## Appendix. Sticking probability from the half-coverage slope

### Model and scales

A slot of constant height $H$, much wider than high, opens at $x=0$ and has an inert end wall at $x=L$. Molecules of mass $m$ move by one-dimensional Knudsen diffusion. We adopt $D=\bar v d/3$, with hydraulic diameter $d=2H$ and $\bar v=\sqrt{8k_BT/\pi m}$. Both walls bind them irreversibly with probability $b(1-\theta)$, where $\theta$ is the coverage of $q$ sites per area. The gas density $n$ obeys

$$\partial_t n=D\,\partial_x^2n-\frac{2q}{H}\,\partial_t\theta,\qquad q\,\partial_t\theta=\tfrac14\bar v\,b\,n(1-\theta).$$

The slot starts bare and empty, and a purge empties it again. With $u=(b\bar v/4q)\int n\,dt$, taken over pulse and purge, the second equation gives $\theta=1-e^{-u}$. Integrating the first over time gives

$$u''=1-e^{-u},\qquad \xi=\frac{x}{\lambda},\qquad \lambda=\frac{2H}{\sqrt{3b}},$$

where primes denote $d/d\xi$. The boundary conditions $u(0)=U$ and $u'(\Lambda)=0$ contain two dimensionless groups,

$$U=b\Phi/q,\qquad \Lambda=L/\lambda,$$

with dose $\Phi=\tfrac14\bar v\int n(0,t)\,dt$. Multiplying by $u'$ and integrating yields

$$u'^2=g(u)-g(u(\Lambda)),\qquad g(u)=2(u-1+e^{-u}).$$

### Long slot

For $\Lambda\to\infty$, $u(\Lambda)\to0$ and $\xi=\int_u^U ds/\sqrt{g(s)}$. The dose enters through the upper limit, so it translates one master curve. For $U>\ln2$ the slot contains a half-coverage point, where $u=\ln2$ and $\theta'=u'/2$. Hence

$$\boxed{\left(H\frac{d\theta}{dx}\right)^2_{\theta=1/2}=\frac{3b}{8}\left(\ln2-\frac12\right)}$$

independent of dose: $b$ is 13.8 times the left side.

### Small and large dose

For $U\ll1$ in a long slot ($\Lambda\to\infty$), iterating $u''=u-u^2/2+\dots$ gives

$$u=Ue^{-\xi}+\frac{U^2}{6}\left(e^{-\xi}-e^{-2\xi}\right)+O(U^3).$$

For $U\gg1$ in a long slot ($\Lambda\to\infty$ at fixed $U$, so that the front lies far short of the end wall), the expansion $g^{-1/2}=(2u)^{-1/2}+(2u)^{-3/2}+\dots$ places half coverage at

$$\xi_{1/2}=\sqrt{2U}+C-\frac1{\sqrt{2U}}+O(U^{-3/2}),$$

where $C=\int_{\ln2}^\infty[g^{-1/2}-(2u)^{-1/2}]\,du-\sqrt{2\ln2}$ equals −0.161. To leading order this long-slot position is $x_{1/2}=H\sqrt{8\Phi/3q}$, independent of $b$.

The plot below shows $\xi_{1/2}$ against $U$ in a long slot ($\Lambda\to\infty$), from the quadrature $\int_{\ln2}^U ds/\sqrt{g(s)}$, the three-term expansion and the leading term alone. The half-coverage point enters at the mouth when $U=\ln2$, and the three-term expansion follows it closely once $U$ exceeds about 3. The leading term $\sqrt{2U}$ places it too deep throughout, by an amount that falls slowly toward $|C|$ = 0.161 at large dose.

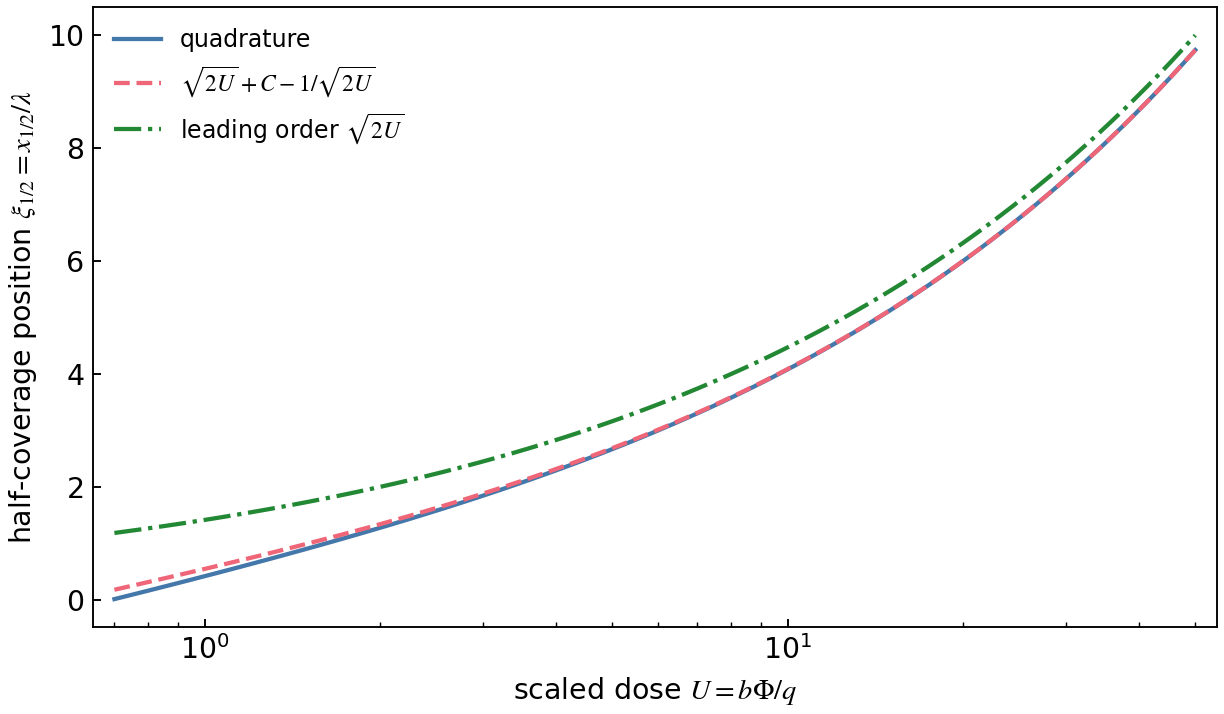

### Large and small length

With end coverage $\theta_e<1/2<\theta(0)$, the first integral multiplies the boxed value by

$$1-\frac{-\ln(1-\theta_e)-\theta_e}{\ln2-1/2}=1-\frac{\theta_e^2}{2\ln2-1}+O(\theta_e^3).$$

The long-slot formula therefore underestimates $b$, by 1% at $\theta_e$ = 0.061.

For $\Lambda\ll1$, freezing $u''$ at its mouth value gives

$$u=U-(1-e^{-U})\left(\Lambda\xi-\xi^2/2\right)+O(\Lambda^4).$$

We define the crossover by setting this first-order drop along the slot equal to $U$: $\Lambda^2=2U/(1-e^{-U})$. It tends to $\Lambda^2=2$ at small dose. At large dose it becomes $\Phi_L=3qL^2/8H^2$, where the leading-order front reaches the end.

### Small and large sticking probability

At fixed dose and geometry, $U$ and $\Lambda^2$ are proportional to $b$. As $b\to0$ at fixed $x/L$,

$$\theta=U\left[1-U/2-\Lambda\xi+\xi^2/2\right]+O(b^3).$$

For $\Phi<\Phi_L$, depletion sets in at the crossover defined above, $b_1=-(q/\Phi)\ln(1-\Phi/\Phi_L)$, which tends to $8H^2/3L^2$ for $\Phi\ll\Phi_L$. The mouth passes half coverage at $b_2=q\ln2/\Phi$. For $U\gg1$ in a long slot, raising $b$ narrows the front as $b^{-1/2}$ about its leading-order position.

### Water-limited Al₂O₃

The model film has an assumed growth per cycle of 0.1 nm at saturation and an assumed $b$ = 0.0001. We assume 18 oxygen atoms per hexagonal cell of corundum, with $a$ = 4.7589 Å and $c$ = 12.991 Å (compiled values, Lallet 2009) and volume $\sqrt3a^2c/2$. Each bound water molecule supplies one oxygen atom, and the aluminium step saturates, so thickness is proportional to $\theta$. Then $q$ = 7.06 nm⁻².

Take $H$ = 500 nm, $L$ = 1 mm, $T$ = 500 K and $m$ = 18 amu. A mouth pressure $p$ = 100 Pa lasting $t_p$ = 0.5 s delivers $\Phi=pt_p/\sqrt{2\pi mk_BT}$. The model gives:

| Quantity | Value |
|---|---|
| $U$ | 19.7 |
| $\lambda$ | 0.0577 mm |
| $\Lambda$ | 17.3 |
| Long-slot half-coverage slope, magnitude | 5.38 mm⁻¹ |
| Long-slot $x_{1/2}$, quadrature | 0.343 mm |
| $x_{1/2}$, leading order | 0.362 mm |
| Pulse length for $U=\ln2$ | 0.0176 s |
| Pulse length for $\Phi_L$ | 3.82 s |
| $b_1$ | 7.15 × 10⁻⁷ |
| $b_2$ | 3.53 × 10⁻⁶ |